## Phase curvature and the mode spacing of a grating cavity

Near its Bragg frequency, a grating of length $L$ and coupling constant $\kappa$ reflects with the phase slope of a point mirror set back by a depth $L_p$. Two such gratings facing each other across a gap $L_c$ form a cavity with local mode spacing $\Delta f_0$, where

$$
L_p=\frac{\tanh(|\kappa|L)}{2|\kappa|},\qquad \Delta f_0=\frac{v}{2L_{\rm eff}},\qquad L_{\rm eff}=L_c+2L_p, \tag{1}
$$

and $v$ is the wave speed. The depth is a derivative taken at one frequency. The spacing applies that derivative over the finite interval between two modes, and so assumes that **the reflection phase is linear in frequency** across the interval. We locate this assumption in the derivation, drop it, and evaluate the resulting correction for a surface-wave cavity with etched-groove mirrors.

### Reflection from one grating

A single surface-wave mode travels without loss at a speed $v$ that is independent of frequency and is the same in the gap and in the gratings. A grating has $N$ grooves of period $p$, so that $L=Np$. Each groove reflects a fraction $r\ll1$ of the incident amplitude, and $r$ is also independent of frequency. The reflections from successive grooves add in phase at the wavenumber $k_0=\pi/p$, that is, at the Bragg frequency $f_0=v/(2p)$. We measure frequency by the detuning $\delta=2\pi(f-f_0)/v$ and require $|\delta|\ll k_0$.

With time dependence $e^{i\omega t}$, write the wave as $R(x)e^{-ik_0x}+S(x)e^{ik_0x}$, where $|R|^2$ and $|S|^2$ are the forward and backward powers. Under these premises the slowly varying envelopes obey the coupled-mode equations

$$
\frac{dR}{dx}=-i\delta R-\kappa S,\qquad \frac{dS}{dx}=i\delta S-\kappa R,\qquad \kappa=\frac rp . \tag{2}
$$

The entrance plane $x=0$ is placed where the reflection at $f_0$ is real. The sign of that reflection drops out of a round trip between two like mirrors, so we take it positive, and $\kappa$ stands for $|\kappa|$ from here on. Define

$$
u=\frac{\delta}{\kappa},\qquad \sigma=\sqrt{1-u^2},\qquad g=\kappa L,\qquad t=\tanh g .
$$

We work within the stop band $|u|\le1$, whose edges lie at $f_0\pm f_s$ with $f_s=v\kappa/(2\pi)$. Values at the edges are understood as limits $\sigma\to0$.

The square of the coefficient matrix of Eq. (2) is $\kappa^2\sigma^2$ times the unit matrix, so the solutions are combinations of $\cosh(\kappa\sigma x)$ and $\sinh(\kappa\sigma x)$. No wave enters from behind the grating, which means $S(L)=0$. Integrating back to the entrance gives

$$
R(0)=\left[\cosh(g\sigma)+\frac{iu}{\sigma}\sinh(g\sigma)\right]R(L),\qquad S(0)=\frac{\sinh(g\sigma)}{\sigma}\,R(L).
$$

The reflection coefficient $\Gamma=S(0)/R(0)=|\Gamma|e^{-i\varphi}$ therefore has

$$
|\Gamma|^2=\frac{\sinh^2(g\sigma)}{\sigma^2+\sinh^2(g\sigma)},\qquad \tan\varphi=\frac{u\tanh(g\sigma)}{\sigma}. \tag{3}
$$

A point mirror at a distance $\ell$ behind the entrance adds a phase lag $2(k_0+\delta)\ell$, whose slope with respect to $\delta$ is $2\ell$. Matching slopes defines a local penetration depth

$$
\ell(\delta)=\frac12\frac{d\varphi}{d\delta}=\frac{1}{2\kappa}\frac{d\varphi}{du}. \tag{4}
$$

At $u=0$, Eq. (3) gives $d\varphi/du=t$. Hence $\ell(0)=t/(2\kappa)$, which is the $L_p$ of Eq. (1). No assumption about the shape of $\varphi(u)$ has been made so far.

### Where the assumption enters

Let the second grating be the mirror image of the first, and measure $L_c$ between the two entrance planes. We take $L_c$ to be a whole number of periods, so that $k_0L_c$ is a multiple of $\pi$. A round trip then multiplies the amplitude by

$$
\Gamma^2e^{-2i(k_0+\delta)L_c}=|\Gamma|^2e^{-2i\Theta},\qquad \Theta=\delta L_c+\varphi .
$$

Each lossless mirror transmits the power fraction $1-|\Gamma|^2$. Summing the geometric series of round trips gives the power transmission of the whole cavity,

$$
T=\frac{(1-|\Gamma|^2)^2}{\left|1-|\Gamma|^2e^{-2i\Theta}\right|^2}=\left[1+\frac{4|\Gamma|^2\sin^2\Theta}{(1-|\Gamma|^2)^2}\right]^{-1}. \tag{5}
$$

We define the mode frequencies $f_n$ as the peaks $T=1$ within the stop band. They satisfy

$$
\kappa L_c\,u_n+\varphi(u_n)=n\pi,\qquad f_n=f_0+f_su_n, \tag{6}
$$

with integer $n$. The mode $n=0$ lies at the Bragg frequency. Since $\varphi$ is odd in $u$, the other modes come in symmetric pairs, and it suffices to treat $n>0$.

Subtract the conditions for two neighbouring modes and use Eq. (4) to write the difference of the phases as an integral. The result is

$$
f_{n+1}-f_n=\frac{v}{2(L_c+2\bar\ell_n)},\qquad \bar\ell_n=\frac{1}{\delta_{n+1}-\delta_n}\int_{\delta_n}^{\delta_{n+1}}\ell(\delta)\,d\delta . \tag{7}
$$

The spacing is thus set by the *mean* depth between the two modes. Equation (1) follows on replacing $\bar\ell_n$ by $\ell(0)$, which amounts to setting $\varphi=tu$. This replacement is the assumption under study.

To drop it, introduce the excess phase $D$ and the dimensionless cavity length $A$:

$$
D(u)=\varphi(u)-tu,\qquad A=\kappa L_c+t=\kappa L_{\rm eff}.
$$

Equation (6) becomes $Au_n+D(u_n)=n\pi$. Because $\Delta f_0=\pi f_s/A$, this can be written, with no further approximation, as

$$
f_n-f_0=\Delta f_0\left[n-\frac{D(u_n)}{\pi}\right]. \tag{8}
$$

The linear phase gives an evenly spaced comb at the detunings $w_n=n\pi/A$. The excess phase moves each mode away from its place in this comb by $D/\pi$ spacings.

### The first correction

Since $D$ is odd and has no linear term, its expansion starts at $u^3$. Using $\sigma=1-u^2/2+O(u^4)$ in Eq. (3), we find

$$
\tan\varphi=tu+\tfrac12\left[t-g(1-t^2)\right]u^3+O(u^5).
$$

The series $\arctan y=y-y^3/3+O(y^5)$ then gives

$$
D(u)=c\,u^3+O(u^5),\qquad c=\frac t2-\frac{t^3}{3}-\frac g2(1-t^2). \tag{9}
$$

The sign of $c$ follows from its derivative with respect to the grating strength. With $dt/dg=1-t^2$,

$$
\frac{dc}{dg}=t(1-t^2)(g-t),
$$

which is positive for $g>0$ because $\tanh g<g$. The coefficient therefore rises monotonically from zero, starting as $g^5/15$, and tends to $1/6$ for a long grating. By Eq. (4), the local depth has a minimum at the Bragg frequency:

$$
\ell=L_p\left[1+\frac{3c}{t}u^2+O(u^4)\right]. \tag{10}
$$

A slightly detuned wave thus sees a longer cavity than a wave at $f_0$.

To find the modes, note that $u_n=w_n-D(u_n)/A$ differs from $w_n$ at third order. Replacing $u_n$ by $w_n$ inside $D$ consequently changes $D$ at fifth order, and Eq. (8) becomes

$$
f_n-f_0=\Delta f_0\left[n-\varepsilon n^3+O(w_n^5)\right],\qquad \varepsilon=\frac{\pi^2c}{(\kappa L_{\rm eff})^3}. \tag{11}
$$

Taking the difference for neighbouring modes gives the corrected spacing,

$$
f_{n+1}-f_n\simeq\frac{v}{2(L_c+2L_p)}\left[1-(3n^2+3n+1)\,\varepsilon\right]. \tag{12}
$$

The spacing next to the central mode is reduced by the fraction $\varepsilon$, the next one by $7\varepsilon$, and the third by $19\varepsilon$. Equations (11) and (12) rest on the premises of Eq. (2), on two like mirrors with a mode at $f_0$, and on $w\ll1$ for the modes concerned.

The displacement of mode $n$, counted in spacings, is $\varepsilon n^3=c\,w_n^3/\pi$. To this order it depends on the mirror strength and on the position of the mode within the stop band, and $L_c$ enters through that position alone. Lengthening the cavity reduces the displacement of a mode of given index as $L_{\rm eff}^{-3}$, but leaves unchanged the displacement, in spacings, at a given fraction of the stop band.

### A bound over the whole stop band

The excess phase can also be bounded without expanding in $u$. Differentiating Eq. (3) with respect to $g$ at fixed $u$ gives

$$
\frac{\partial\varphi}{\partial g}=\frac{u\,\sigma^2}{\sigma^2+\sinh^2(g\sigma)}=u\left(1-|\Gamma|^2\right),\qquad \frac{\partial D}{\partial g}=u\left(t^2-|\Gamma|^2\right). \tag{13}
$$

The reflectivity $|\Gamma|^2$ is an increasing function of $\sinh(g\sigma)/\sigma$. That ratio increases with $\sigma$, since its power series in $\sigma$ has positive coefficients. Hence $|\Gamma|^2$ falls steadily from $t^2$ as $u$ goes from 0 to 1.

Two consequences follow. First, $\varphi$ is the integral over $g$, starting from $\varphi=0$ at $g=0$, of a quantity that increases with $u$. The left side of Eq. (6) therefore increases with $u$, and each $n$ has at most one root in the stop band.

Second, for $0<u\le1$ the excess phase increases with $g$. It starts from zero, and as $g\to\infty$ Eq. (3) gives $\tan\varphi\to u/\sigma$, or $\varphi\to\arcsin u$. Thus $0<D<\arcsin u-u\le\pi/2-1$. Define the pulling of mode $n$ as $P_n=n\Delta f_0-(f_n-f_0)$. Equation (8) then yields

$$
0<\frac{P_n}{\Delta f_0}<\frac{\arcsin u_n-u_n}{\pi}\le\frac12-\frac1\pi . \tag{14}
$$

Every side mode in the stop band is drawn toward the Bragg frequency. Whatever the lengths of the gratings and the gap, it moves by less than 0.182 of a spacing.

### Size of the correction in a groove cavity

Consider a model of a cavity with etched-groove mirrors on Y-Z LiNbO₃. All its parameters are assumed round values, so the results belong to the model and are not properties of the crystal. We assume a speed $v$ = 3500 m/s, a period $p$ = 5 µm and a reflection $r$ = 0.01 per groove, with $N$ = 300 grooves in each mirror and a gap of 1000 periods.

These values give $f_0$ = 350 MHz, $f_s$ = 1.11 MHz and $g$ = 3.0. Each mirror has a power reflectivity $t^2$ = 0.990 at the Bragg frequency and a penetration depth $L_p$ = 249 µm. The gap of 5 mm is thereby extended to $L_{\rm eff}$ = 5.50 mm, and Eq. (1) gives $\Delta f_0$ = 318.3 kHz.

The cubic coefficient is $c$ = 0.154, and $A$ = 11.00. The first correction therefore reduces the central spacing by $\varepsilon$ = 0.115 %, or 365 Hz.

At the band edge, Eq. (3) gives $\varphi=\arctan g$. Mode $n$ therefore lies in the stop band when $n\pi\le\kappa L_c+\arctan g$, and the model has three modes on each side of the central one. The table compares their pulling from Eq. (11) with that from the numerical roots of Eq. (6). Its last column is the full width of each peak between the points $T=1/2$ of Eq. (5).

| $n$ | $u_n$ | $n\Delta f_0$ (kHz) | $P_n$, Eq. (11) (kHz) | $P_n$, Eq. (6) (kHz) | Peak width (kHz) |
|---|---|---|---|---|---|
| 1 | 0.285 | 318.3 | 0.365 | 0.375 | 1.18 |
| 2 | 0.569 | 636.6 | 2.92 | 3.27 | 1.95 |
| 3 | 0.845 | 955.0 | 9.85 | 13.1 | 4.73 |

The cubic term accounts for 97 % of the pulling of the first side mode. Its share falls to 75 % for the third, which lies closest to the band edge. The spacing between the second and third modes is 3.07 % below $\Delta f_0$, where Eq. (12) gives 2.18 %.

For the first side mode, the frequency predicted by the linear phase still falls between the half-power points of the true peak. For the second and third, the pulling exceeds the full width, and the evenly spaced comb misses the peaks.

The pulling in units of the spacing, $P_n/\Delta f_0=D(u_n)/\pi$, is plotted against position in the stop band for the model mirrors with $g$ = 3.0, and the points mark the three side modes for the gap of 1000 periods. Another gap would move the modes along the same full-phase curve. The cubic term follows this curve near the Bragg frequency but falls short toward the band edge, where the full phase gives 0.081 of a spacing, still well below the long-grating bound of 0.182.

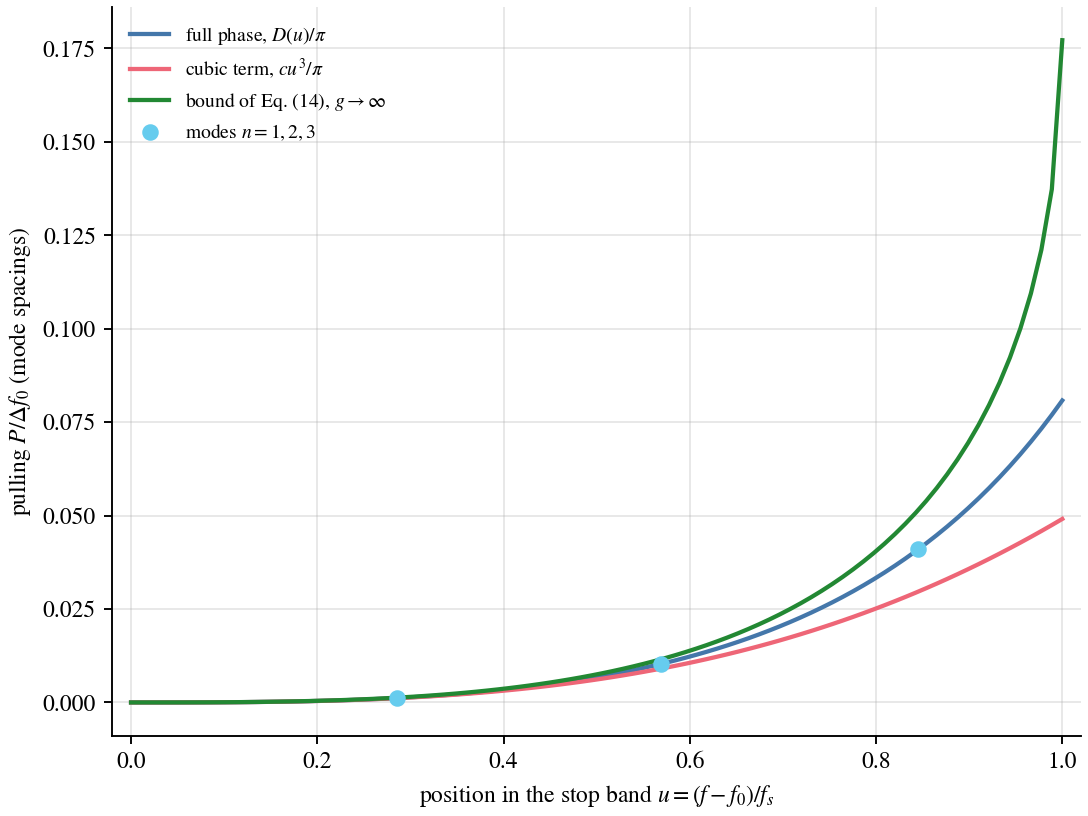

The next table keeps the same mirrors and adds three other assumed gaps. It lists the fractional reduction of the central spacing, which grows as the gap is shortened and the first side mode moves toward the band edge.

| $L_c/p$ | $\Delta f_0$ (kHz) | $w_1$ | $\varepsilon$ (%) | $P_1/\Delta f_0$, Eq. (6) (%) |
|---|---|---|---|---|
| 2000 | 167 | 0.150 | 0.0165 | 0.0166 |
| 1000 | 318 | 0.286 | 0.115 | 0.118 |
| 500 | 584 | 0.524 | 0.707 | 0.769 |
| 300 | 876 | 0.786 | 2.39 | 2.82 |

### Consequences for the inferred depth and the mode count

Suppose that Eq. (1) is inverted to obtain the penetration depth from the spacing $f_1-f_0$. By Eq. (7), the quantity obtained is the mean depth $\bar\ell_0$. Averaging Eq. (10) from $u=0$ to $w_1$ gives

$$
\frac{\bar\ell_0-L_p}{L_p}\simeq\frac{c\,w_1^2}{t}=\varepsilon\,\frac{L_{\rm eff}}{2L_p}. \tag{15}
$$

The fractional error in the spacing is magnified by $L_{\rm eff}/(2L_p)$, because the mirrors supply just the part $2L_p$ of the effective length. For the gap of 1000 periods, Eq. (15) gives an overestimate of 1.27 %, and the root of Eq. (6) gives 1.30 %.

The excess phase also changes the condition for a single mode in the stop band. The linear phase places the first pair of side modes outside the band when $\kappa L_c<\pi-\tanh g$. The full phase requires

$$
\kappa L_c<\pi-\arctan g, \tag{16}
$$

which is stricter, since $D(1)=\arctan g-\tanh g$ is positive. For the model mirrors, the limiting gap falls from 214.7 to 189.3 periods. A cavity whose gap is a whole number of periods between these limits has three modes in the stop band, where the linear phase predicts one.